Notes: tungsten on a hafnium dioxide film on silicon, amplitude and phase

Model and conventions

I heat the tungsten surface uniformly with an absorbed flux q·exp(iωt) and define H = θ/q, where θ is the complex surface temperature amplitude. The phase is φ = arg H, so a lag is negative. Flux and detector calibration are known, so |H| is an absolute amplitude. In this model system the tungsten is isothermal through its thickness h, the oxide (thickness d) stores no heat, the silicon is semi-infinite, and the surface loses no heat to the surroundings. Then

H = 1/(iωC_W h + 1/Z)
Z = 1/G₁ + d/k_f + 1/G₂ + Z_S
Z_S = 1/√(iωC_S k_S)

G₁ and G₂ are the upper and lower interface conductances, k_f is the oxide conductivity, and C denotes heat capacity per volume.

Given: frequency 10⁶ Hz, h = 80 nm, d = 20 nm.
Assumed: C_W = 2.5 × 10⁶ J/(m³ K), C_S = 1.6 × 10⁶ J/(m³ K), k_f = 1 W/(m K), G₁ = 10⁸ W/(m² K), G₂ = 2 × 10⁸ W/(m² K).
Compiled value (Ioffe Institute): k_S = 130 W/(m K).

For each property p, I write S(p) = ∂ln|H|/∂ln p and P(p) = ∂φ/∂ln p, with φ in radians.

Wrong attempt: the result of this section is false

My made-up reading of |H| is 1.02 times the computed value. I want to correct k_f, holding the other five properties fixed. I have their amplitude sensitivities:

S(C_W) = -0.028
S(G₁) = -0.162
S(G₂) = -0.081
S(k_S) = -0.203
S(C_S) = -0.203

To save a derivative, I get the sixth from a sum rule:

(W) Scaling all six properties by one factor leaves the lock-in signal unchanged, so ΣS(p) = 0.

This gives S(k_f) = 0.677. To first order, ln(reading/model) = S(k_f)·ln(k_new/k_f), hence k_new = 1.030 W/(m K). Wrong answer: the oxide conducts better than assumed.

Symptom

I put this k_new back into H. The amplitude becomes 0.991 times the original value, instead of 1.02 times. It has moved the wrong way.

The sign of S(k_f) can be settled without numbers. Differentiating H gives

S(k_f) = −(d/k_f)·Re[1/(Z + iωC_W h Z²)].

Since Z_S = (1 − i)/√(2ωC_S k_S), I can write Z = x − iy with x and y positive. The real part of the denominator is x + 2ωC_W h xy, which is positive, and so is the real part of its reciprocal. Thus S(k_f) is negative at every ω > 0 in this model. A positive value is impossible.

Faulty line

Line (W) is the fault. The common factor leaves the phase unchanged, but not the absolute amplitude.

Mended derivation

Inside each layer of a linear Fourier stack, iωCθ = ∇·(k∇θ). At an interface the flux equals G times the temperature jump, and at the heated surface the inward flux is prescribed. I multiply every k, C and G by a real λ > 0 and replace θ by θ/λ. Each product of a property and a temperature is unchanged, so all the equations still hold, with the same flux and geometry. Therefore

H → H/λ.

Differentiating with respect to ln λ at λ = 1 gives

Σ ∂ln H/∂ln p = −1.

The real part is ΣS(p) = −1; the imaginary part is ΣP(p) = 0. The ratio −Re H/Im H is also unchanged, so where it is finite and nonzero its logarithmic sensitivities sum to zero.

I check this term by term. From dH = H² dZ/Z² at fixed C_W:

∂ln H/∂ln C_W = −iωC_W h H
sum over the other five = −(H/Z²)·Z = −H/Z

Together they give −H(iωC_W h + 1/Z) = −1.

The phase sensitivities, in radians, are:

P(C_W) = -0.065
P(G₁) = -0.046
P(k_f) = -0.092
P(G₂) = -0.023
P(k_S) = 0.113
P(C_S) = 0.113

They sum to zero before rounding. Phase data alone therefore leave the common factor free, at any set of frequencies; one independently known property is enough to fix it. If all ratios between the properties are known, one absolute amplitude fixes the factor instead.

Size of the error

The correct sum gives S(k_f) = −1 − (sum of the other five) = -0.323. The slip had added exactly 1 to this sensitivity and reversed its sign.

The first-order correction is now k_new = 0.941 W/(m K). Solving the full amplitude equation for the same reading gives 0.942 W/(m K). Against that solution, the wrong answer is 9.3 percent too high. In this model, the reading calls for an oxide that conducts worse than assumed.

Solving the full amplitude equation means finding where the model curve meets the reading: the plot shows |H|, relative to its original value, against a trial oxide conductivity k, at 10⁶ Hz with h = 80 nm, d = 20 nm and the other five properties held fixed. The model curve falls and meets the reading at 0.942 W/(m K), whereas the first-order curve with S(k_f) from (W) rises and meets it at 1.030 W/(m K). At this wrong k_new, marked by the vertical line, the model amplitude lies below its original value.

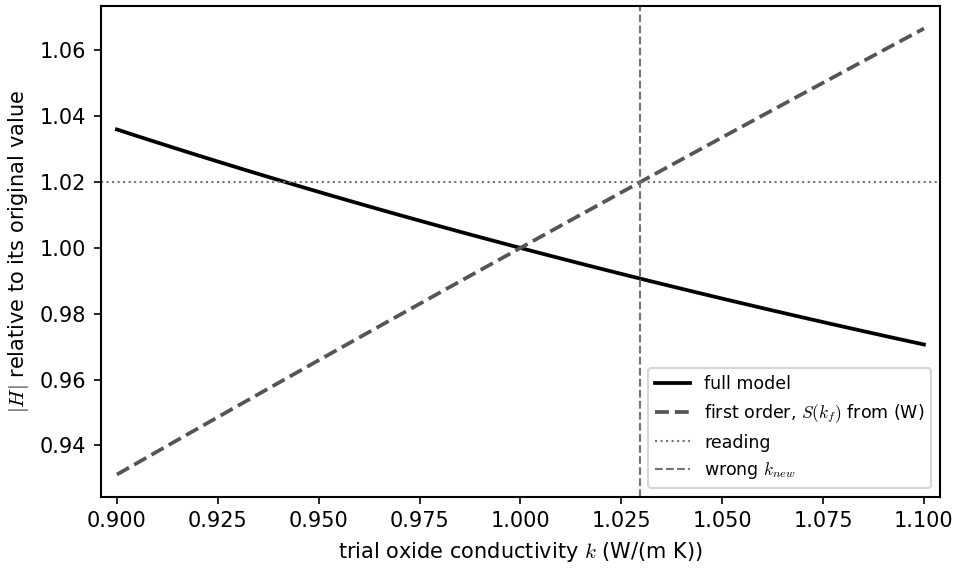

